# How many coherent kernels does a small disc source need?

A partially coherent image can be written as a sum of coherent images, each made by one kernel with its own weight. This sum is the forward model of optical proximity correction considered here, and its weights measure how far the illumination is from coherent. The effective number of kernels follows from one geometrical quantity, the overlap of displaced pupils.

## Conventions and statement

Imaging is scalar, the mask is thin, and the source is spatially incoherent. Frequencies are measured in units of $NA/\lambda_0$, with $\lambda_0$ the vacuum wavelength, and lengths in units of $\lambda_0/NA$, both at image scale. The pupil is clear and in focus: $P(\mathbf f)=1$ for $|\mathbf f|\le 1$ and $P=0$ outside. The source density $J(\mathbf s)$ has $\int J\,d^2s=1$. A conventional disc source has $J=1/(\pi\sigma^2)$ for $|\mathbf s|\le\sigma$ and zero outside. The worked case is $\sigma=$ 0.1.

Let $\lambda_k\ge 0$ be the weights of the kernels, numbered from the largest down. Their participation number is

$$N=\frac{\left(\sum_k\lambda_k\right)^2}{\sum_k\lambda_k^2}.$$

If $K$ weights are equal and the rest vanish, then $N=K$. This justifies the name "effective number".

For two source points $\mathbf s$ and $\mathbf s'$ let $o(|\mathbf s-\mathbf s'|)$ be the common area of two pupils displaced by $\mathbf s-\mathbf s'$, divided by the area $\pi$ of one pupil. Angle brackets denote the average over two points drawn independently from $J$. In the limit of a large simulation cell,

$$\boxed{N=\frac{1}{\langle o^2\rangle}}$$

and for a disc source with $\sigma\to0$,

$$\boxed{N= 1+\frac{512\,\sigma}{45\pi^2}+\text{terms that vanish faster than }\sigma .}$$

The first derivation counts diffraction orders and uses plane geometry. The second works with the point spread function and the coherence between mask points.

## Derivation 1: diffraction orders and pupil geometry

### From the image to a matrix

Take a square periodic cell of side $B$. The mask has diffraction orders at $\mathbf f_m=\mathbf m/B$, where $\mathbf m$ is a pair of integers, with complex amplitudes $a_m$. A source point $\mathbf s$ shifts every order by $\mathbf s$ in the pupil. Adding the intensities from all source points gives

$$I(\mathbf x)=\int J(\mathbf s)\Big|\sum_m a_m P(\mathbf f_m+\mathbf s)\,e^{2\pi i\mathbf f_m\cdot\mathbf x}\Big|^2d^2s .$$

Expanding the square gives

$$I(\mathbf x)=\sum_{m,n}a_m a_n^*\,T_{mn}\,e^{2\pi i(\mathbf f_m-\mathbf f_n)\cdot\mathbf x},$$

$$T_{mn}=\int J(\mathbf s)\,P(\mathbf f_m+\mathbf s)\,P(\mathbf f_n+\mathbf s)\,d^2s .$$

The matrix $T$ contains the transmission cross coefficients. It is finite, because a bounded source and pupil pass a finite number of orders. It is real and symmetric. For any vector $c$,

$$\sum_{m,n}c_m^*T_{mn}c_n=\int J(\mathbf s)\Big|\sum_m c_mP(\mathbf f_m+\mathbf s)\Big|^2d^2s\ge0,$$

so its eigenvalues are not negative. With real orthonormal eigenvectors $v_k$,

$$I(\mathbf x)=\sum_k\lambda_k\Big|\sum_m a_m v_{k,m}e^{2\pi i\mathbf f_m\cdot\mathbf x}\Big|^2 .$$

Each term is a coherent image with one kernel, and the eigenvalues of $T$ are the weights.

### Two traces replace the eigenvalues

The sum of the eigenvalues is the trace of $T$. Since $P^2=P$,

$$\sum_k\lambda_k=\sum_mT_{mm}=\int J(\mathbf s)\,n(\mathbf s)\,d^2s,$$

where $n(\mathbf s)$ is the number of orders that pass the pupil for source point $\mathbf s$.

The sum of the squared eigenvalues is the trace of $T^2$:

$$\sum_k\lambda_k^2=\sum_{m,n}T_{mn}^2 .$$

Write one factor $T_{mn}$ with source point $\mathbf s$ and the other with $\mathbf s'$. The sums over $m$ and $n$ then separate into two equal factors:

$$\sum_k\lambda_k^2=\iint J(\mathbf s)J(\mathbf s')\,n(\mathbf s,\mathbf s')^2\,d^2s\,d^2s',$$

$$n(\mathbf s,\mathbf s')=\sum_mP(\mathbf f_m+\mathbf s)P(\mathbf f_m+\mathbf s').$$

The count $n(\mathbf s,\mathbf s')$ contains the orders that pass for both source points.

### A case to check by hand

Take a one-dimensional model with five orders, a pupil three orders wide, and three equally bright source points. The points pass orders 1 to 3, 2 to 4 and 3 to 5. Every point passes three orders, so $\sum\lambda_k=3$.

Of the nine ordered pairs of source points, three share all three orders, four share two, and two share one. Hence

$$\sum_k\lambda_k^2=\frac{3\cdot9+4\cdot4+2\cdot1}{9}=5,\qquad N=\frac95 .$$

The average runs over all ordered pairs, including each point paired with itself. Leaving out the self-pairs would give a wrong result.

### The large cell

The orders form a square grid with one point per area $1/B^2$. A convex region of area $A$ and bounded perimeter contains $AB^2+O(B)$ of them as $B\to\infty$, uniformly in its position. A displaced pupil and the overlap of two pupils are both convex. Therefore

$$\frac{n(\mathbf s)}{B^2}\to\pi,\qquad \frac{n(\mathbf s,\mathbf s')}{B^2}\to\pi\,o(|\mathbf s-\mathbf s'|).$$

The factors $B^4$ and $\pi^2$ cancel in the participation number:

$$N\to\frac{\pi^2}{\pi^2\langle o^2\rangle}=\frac1{\langle o^2\rangle}.$$

This is the first boxed result, for any source of bounded extent.

### The overlap of two pupils

Two unit circles with centres a distance $d\le2$ apart share a lens. It consists of two equal circular segments, each cut off at distance $d/2$ from a centre. Thus

$$o(d)=\frac4\pi\int_{d/2}^1\sqrt{1-x^2}\,dx
=\frac2\pi\left[\arccos\frac d2-\frac d2\sqrt{1-\frac{d^2}4}\right].$$

Its derivative follows from the lower limit of the integral:

$$o'(d)=-\frac2\pi\sqrt{1-\frac{d^2}4}.$$

With $o(0)=1$, integration gives $o=1-2d/\pi+O(d^3)$, and squaring gives

$$o^2=1-\frac{4d}\pi+\frac{4d^2}{\pi^2}+O(d^3).$$

The term linear in $d$ arises because a small displacement uncovers a crescent whose area is proportional to the displacement.

### The mean distance in a disc

The average of $d$ over pairs in a disc of radius $\sigma$ scales with the radius, so write $\langle d\rangle=c\,\sigma$. The integral of the distance over all ordered pairs is

$$S(\sigma)=(\pi\sigma^2)^2c\,\sigma=\pi^2c\,\sigma^5 .$$

Now enlarge the radius by $d\sigma$. New pairs have one point in the added ring, of area $2\pi\sigma\,d\sigma$, and the other in the disc. The ring point may be the first or the second of the pair, which gives a factor 2. Pairs with both points in the ring are of second order in $d\sigma$. Hence

$$\frac{dS}{d\sigma}=2\,(2\pi\sigma)(\pi\sigma^2)\,e,$$

where $e$ is the mean distance from a fixed rim point to the points of the disc. In polar coordinates centred on the rim point, the disc extends to $r=2\sigma\cos\theta$:

$$e=\frac1{\pi\sigma^2}\int_{-\pi/2}^{\pi/2}\int_0^{2\sigma\cos\theta}r^2\,dr\,d\theta
=\frac{8\sigma}{3\pi}\int_{-\pi/2}^{\pi/2}\cos^3\theta\,d\theta=\frac{32\sigma}{9\pi}.$$

Equating the two forms of $dS/d\sigma$ gives $5\pi^2c\,\sigma^4=4\pi^2\sigma^3e$, so

$$c=\frac{128}{45\pi}.$$

The mean squared distance is simpler. For independent points with zero mean, $\langle d^2\rangle=2\langle|\mathbf s|^2\rangle$, and a uniform disc has $\langle|\mathbf s|^2\rangle=\sigma^2/2$. Thus $\langle d^2\rangle=\sigma^2$.

### The small source

No pair is farther apart than $2\sigma$, so the remainder $O(d^3)$ averages to $O(\sigma^3)$. With $a=512/(45\pi^2)$,

$$\langle o^2\rangle=1-a\sigma+\frac{4\sigma^2}{\pi^2}+O(\sigma^3).$$

Taking the reciprocal gives

$$N=1+a\sigma+\left(a^2-\frac4{\pi^2}\right)\sigma^2+O(\sigma^3).$$

The linear term is the second boxed result.

## Derivation 2: point spread function and coherence

### From the image to a kernel in space

This route takes the infinite cell from the start. Let $h(\mathbf x)$ be the Fourier transform of the pupil, which is real and even. With $r=|\mathbf x|$ and $J_n$ the Bessel functions of the first kind,

$$h(\mathbf x)=\int P(\mathbf f)e^{2\pi i\mathbf f\cdot\mathbf x}d^2f=\frac{J_1(2\pi r)}r .$$

A source point $\mathbf s$ illuminates the mask $m(\mathbf x)$ with the tilted wave $e^{2\pi i\mathbf s\cdot\mathbf x}$. The field at the image origin is

$$E_{\mathbf s}=\int h(\mathbf x)\,m(\mathbf x)\,e^{2\pi i\mathbf s\cdot\mathbf x}\,d^2x .$$

Adding intensities over the source gives

$$I(0)=\iint m(\mathbf x)m^*(\mathbf y)\,K(\mathbf x,\mathbf y)\,d^2x\,d^2y,$$

$$K(\mathbf x,\mathbf y)=h(\mathbf x)h(\mathbf y)\,\mu(\mathbf x-\mathbf y),\qquad
\mu(\mathbf u)=\int J(\mathbf s)e^{2\pi i\mathbf s\cdot\mathbf u}d^2s .$$

Here $\mu$ is the degree of coherence between two mask points. Other image points follow by translating the mask. The kernel $K$ is Hermitian and, as an average of squared moduli, positive. Its eigenfunctions are the coherent kernels in space. A Fourier transform preserves scalar products, so the eigenvalues are the same whether mask functions or their spectra are used.

### The participation number as mean squared coherence

For each source point the operator has rank one and trace $\int h^2d^2x$. By Parseval's theorem this equals $\int P^2d^2f=\pi$. Averaging over the source leaves it unchanged:

$$\sum_k\lambda_k=\pi .$$

The sum of squares is the integral of $|K|^2$:

$$\sum_k\lambda_k^2=\iint h^2(\mathbf x)h^2(\mathbf y)\,|\mu(\mathbf x-\mathbf y)|^2d^2x\,d^2y .$$

Define $p=h^2/\pi$. It is positive and integrates to one, so it is a probability density. Let $\mathbf X$ and $\mathbf Y$ be two independent points drawn from $p$. Then

$$\frac1N=\big\langle|\mu(\mathbf X-\mathbf Y)|^2\big\rangle_p .$$

Thus $N$ exceeds one to the extent that mask points weighted by the point spread function are mutually incoherent.

### Recovering the pupil overlap

Write the squared coherence as a double source integral:

$$|\mu(\mathbf u)|^2=\iint J(\mathbf s)J(\mathbf s')e^{2\pi i(\mathbf s-\mathbf s')\cdot\mathbf u}d^2s\,d^2s' .$$

All densities are integrable, so the order of integration may be changed. The average over $\mathbf X$ gives $\hat p(\mathbf s-\mathbf s')$, where $\hat p$ is the Fourier transform of $p$. The average over $\mathbf Y$ gives its complex conjugate.

Since $p=h^2/\pi$, the convolution theorem gives

$$\hat p(\mathbf q)=\frac1\pi\int P(\mathbf f)P(\mathbf f+\mathbf q)\,d^2f=o(|\mathbf q|).$$

Therefore $1/N=\langle o^2\rangle$, which is the first boxed result again.

### How far apart the two mask points lie

For the small source, stay in space. The probability that $|\mathbf X|$ exceeds $R$ is

$$q(R)=\int_R^\infty2\pi r\,p\,dr=2\int_{2\pi R}^\infty\frac{J_1^2(z)}z\,dz=J_0^2(2\pi R)+J_1^2(2\pi R).$$

The last step holds because $\frac{d}{dz}(J_0^2+J_1^2)=-2J_1^2/z$ and both functions vanish at infinity. For large $z$ the leading terms of $J_0$ and $J_1$ are $\sqrt{2/(\pi z)}$ times a cosine and a sine of the same argument. Their squares add to $2/(\pi z)$, so

$$R\,q(R)\to\frac1{\pi^2}\qquad(R\to\infty).$$

Let $Q(R)$ be the probability that $|\mathbf X-\mathbf Y|>R$, and take $0<\delta<1/2$. If the separation exceeds $R$, then one point lies beyond $(1-\delta)R$, or both lie beyond $\delta R$. Conversely, the separation exceeds $R$ if one point lies beyond $(1+\delta)R$ and the other within $\delta R$. Hence

$$2q\big((1+\delta)R\big)\big[1-q(\delta R)\big]\le Q(R)\le2q\big((1-\delta)R\big)+q(\delta R)^2 .$$

Multiply by $R$, let $R\to\infty$, and then let $\delta\to0$. Both bounds tend to the same value:

$$R\,Q(R)\to\frac2{\pi^2}.$$

### The loss of coherence

For the disc source $\mu(\mathbf u)=2J_1(z)/z$ with $z=2\pi\sigma|\mathbf u|$. Define the coherence loss

$$g(z)=1-\frac{4J_1^2(z)}{z^2},\qquad g(0)=0 .$$

From $\frac{d}{dz}(J_1/z)=-J_2/z$ it follows that

$$g'(z)=\frac{8J_1(z)J_2(z)}{z^2}.$$

The average of a function that starts from zero can be written with the tail probability:

$$1-\frac1N=\int_0^\infty g'(z)\,Q\!\left(\frac z{2\pi\sigma}\right)dz .$$

As $\sigma\to0$ the argument of $Q$ grows at each fixed $z>0$, and

$$\frac1\sigma\,Q\!\left(\frac z{2\pi\sigma}\right)\to\frac2{\pi^2}\cdot\frac{2\pi}z=\frac4{\pi z}.$$

Since $RQ(R)$ is bounded, the left side stays below a constant times $1/z$. The function $|g'|/z$ is integrable, because it is finite at zero and falls at least as fast as $z^{-4}$ at infinity. By dominated convergence,

$$\lim_{\sigma\to0}\frac1\sigma\left(1-\frac1N\right)=\frac4\pi\int_0^\infty\frac{8J_1(z)J_2(z)}{z^3}\,dz .$$

### The remaining integral

The Weber–Schafheitlin formula for equal arguments, valid for $\alpha+\beta+1>\ell>0$, reads

$$\int_0^\infty\frac{J_\alpha J_\beta}{z^\ell}dz=
\frac{\Gamma(\ell)\,\Gamma\!\left(\frac{\alpha+\beta-\ell+1}2\right)}
{2^\ell\,\Gamma\!\left(\frac{-\alpha+\beta+\ell+1}2\right)\Gamma\!\left(\frac{\alpha+\beta+\ell+1}2\right)\Gamma\!\left(\frac{\alpha-\beta+\ell+1}2\right)} .$$

With $\alpha=1$, $\beta=2$ and $\ell=3$ the condition is met, and

$$8\int_0^\infty\frac{J_1J_2}{z^3}dz=\frac{\Gamma(3)\Gamma(1/2)}{\Gamma(5/2)\Gamma(7/2)\Gamma(3/2)}=\frac{128}{45\pi}.$$

The limit is therefore $512/(45\pi^2)$. Since $N\to1$, the quantity $N-1=N(1-1/N)$ has the same slope, which is the second boxed result.

## The disc source in numbers

The average over the source can be reduced to one integral. The difference of two points in a disc of radius $\sigma$ has a density equal to the overlap area of two such discs, divided by $(\pi\sigma^2)^2$. With $t=d/\sigma$, the probability of a scaled separation between $t$ and $t+dt$ is $2t\,o(t)\,dt$, so

$$\langle o^2\rangle=\int_0^22t\,o(t)\,o(\sigma t)^2\,dt .$$

For $\sigma=$ 0.1 this gives:

| Evaluation | $N$ |
|---|---|
| Integral over all pairs | 1.1251 |
| Expansion to first order in $\sigma$ | 1.1153 |
| Expansion to second order in $\sigma$ | 1.1245 |

The first-order value lies below the integral by 0.87 percent of $N$.

The plot below shows $N$ against the source radius $\sigma$ for the uniform disc source and the clear pupil in focus, from the integral and from the two expansions. The three curves leave $N=1$ with the same slope and lie close together at the worked case, $\sigma=$ 0.1. Towards larger sources both expansions fall increasingly below the integral, the first-order one more strongly.

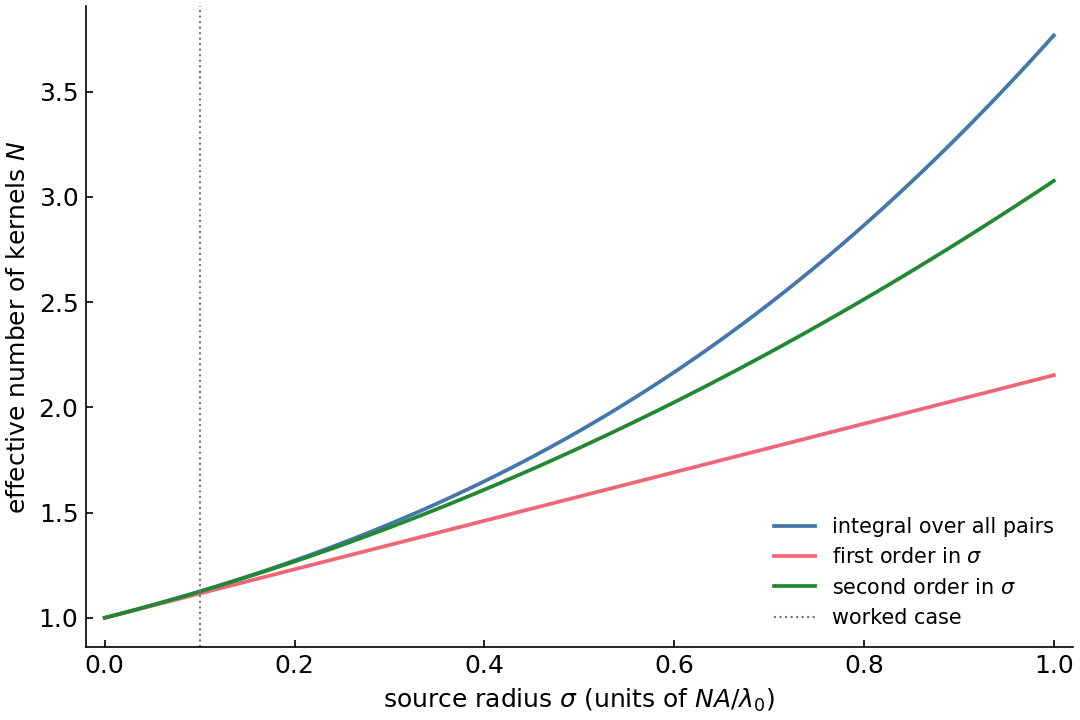

The number also limits the share of the strongest kernel. Let $p_k=\lambda_k/\sum_j\lambda_j$, so that $1/N=\sum_kp_k^2$. This sum is at least $p_1^2$. It is at most $p_1\sum_kp_k=p_1$. Hence

$$\frac1N\le p_1\le\frac1{\sqrt N}.$$

For this source the first kernel carries between 88.9 and 94.3 percent of the eigenvalue sum.

For a matrix $T$ on a finite cell, $N$ needs no diagonalisation: square the sum of the diagonal entries and divide by the sum of the squares of all entries.

## What each route assumes

Both routes assume scalar imaging, a thin mask, an incoherent source, and a clear circular pupil in focus. The formula $N=1/\langle o^2\rangle$ holds for any bounded source density under these premises. The coefficient $512/(45\pi^2)$ requires a uniform disc source.

**Derivation 1** assumes a periodic cell and obtains the overlap areas by letting its side grow. For the small source it uses the lens area and the mean distance between points of a disc. Because every separation is at most $2\sigma$, it also yields the second-order term with a remainder $O(\sigma^3)$.

**Derivation 2** assumes an infinite mask plane and uses Fourier theorems to reach the overlap. For the small source it uses the tail of the point spread function and the coherence function of the disc. It needs neither the lens area nor the mean distance. Its limit argument gives the first-order coefficient, with a remainder that vanishes faster than $\sigma$.